# Choosing distance and energy tolerance for a single-point $C_6$

You want the dispersion coefficient $C_6$ of Be–Mg from one interaction energy $E$, taken as the RPA energy of the pair minus those of the atoms, with Hartree–Fock orbitals in the def2-TZVP basis. The estimate is $-ER^6$, and it must lie within 2% of this model's own $C_6$. Choose the loosest sufficient tolerance $\delta$ on $E$ from the four in panel (c), and a distance $R$ that still meets the target if the actual error is $2\delta$. Assume that the error bound is the same at all distances.

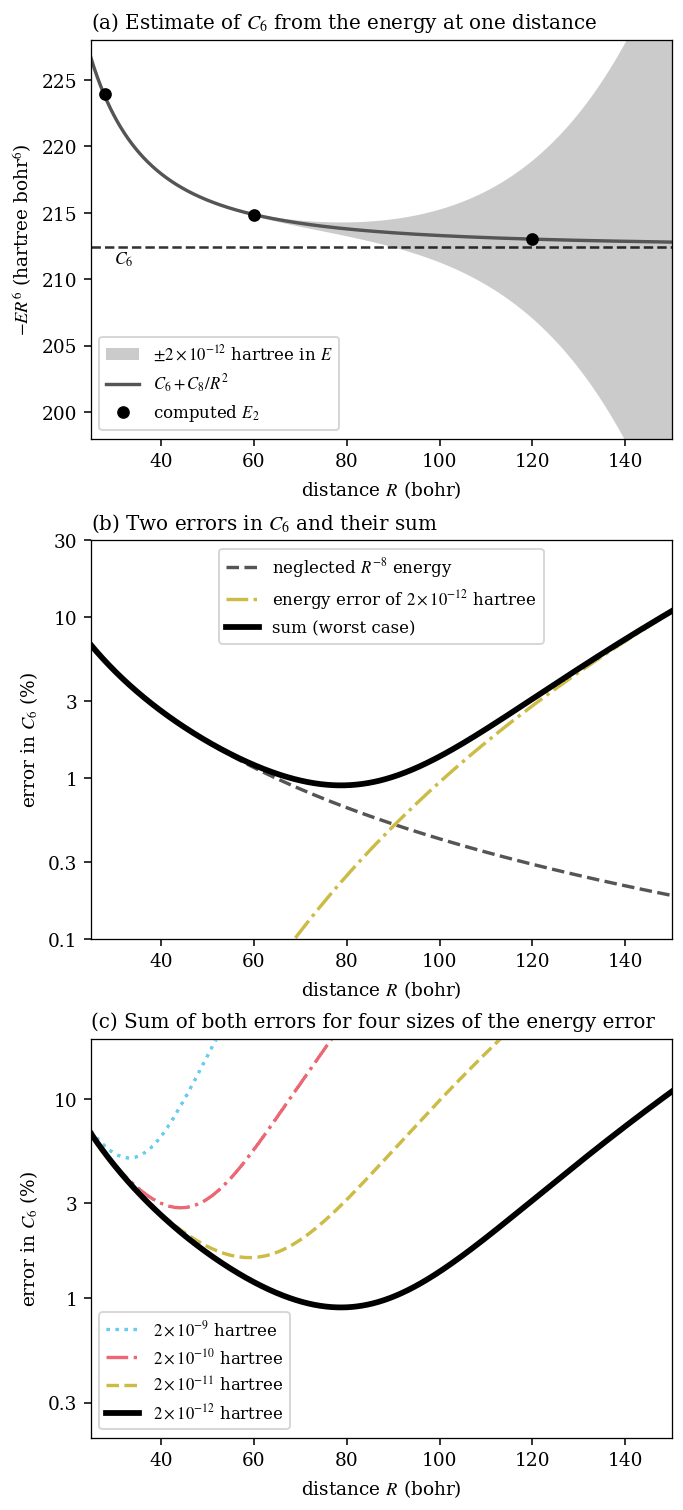

**Tolerance.** Lay a horizontal line at 2% across panel (c). The red dash-dotted curve stays above it at every distance, so no choice of $R$ can rescue that tolerance. The yellow dashed curve dips below it. Hence $\delta=2\times10^{-11}$ hartree.

**Distance.** Find the bottom of the yellow dashed curve, then step a few bohr to its left. The step is deliberate: the energy error in $C_6$ grows as $R^6$, while the error from the neglected $C_8/R^8$ energy falls only as $R^{-2}$. A shorter distance therefore buys protection against a poorly converged energy at little cost.

Try $R=55$ bohr. The dashed grey curve in panel (b), which does not depend on $\delta$, gives about 1.4% for the neglected term. With $C_6=212.4$ hartree bohr⁶, the energy error contributes

$$
\frac{\delta R^6}{C_6}=\frac{2\times10^{-11}\times55^6}{212.4}\approx0.26\%.
$$

The worst-case sum is about 1.7%. If the energy error doubles, it becomes $1.4+0.52\approx1.9\%$, still within the target.

**Choice:** $\delta=2\times10^{-11}$ hartree, $R=55$ bohr.

**Other targets.** Minimising the sum

$$
\frac{C_8}{C_6R^2}+\frac{\delta R^6}{C_6}
$$

gives $R_{\rm opt}^8=C_8/(3\delta)$. At the optimum the neglected term is three times the energy error, which is why the minimum in panel (b) lies to the left of the crossing of the two contributions. The smallest attainable error scales as $\delta^{1/4}$: halving it takes energies 16 times tighter, but a distance only $\sqrt2$ times longer. You can check the exponent on the floors of the four curves in panel (c), where each tenfold tightening should lower the floor by a factor of $10^{1/4}\approx1.8$.

**Before changing the basis,** repeat the choice. Larger basis sets raise $C_6$ to about 220 hartree bohr⁶ and $C_8$ from $8.9\times10^3$ to at least $1.26\times10^4$ hartree bohr⁸. At 55 bohr the neglected term alone then reaches about 1.9%, leaving too little room for the energy error.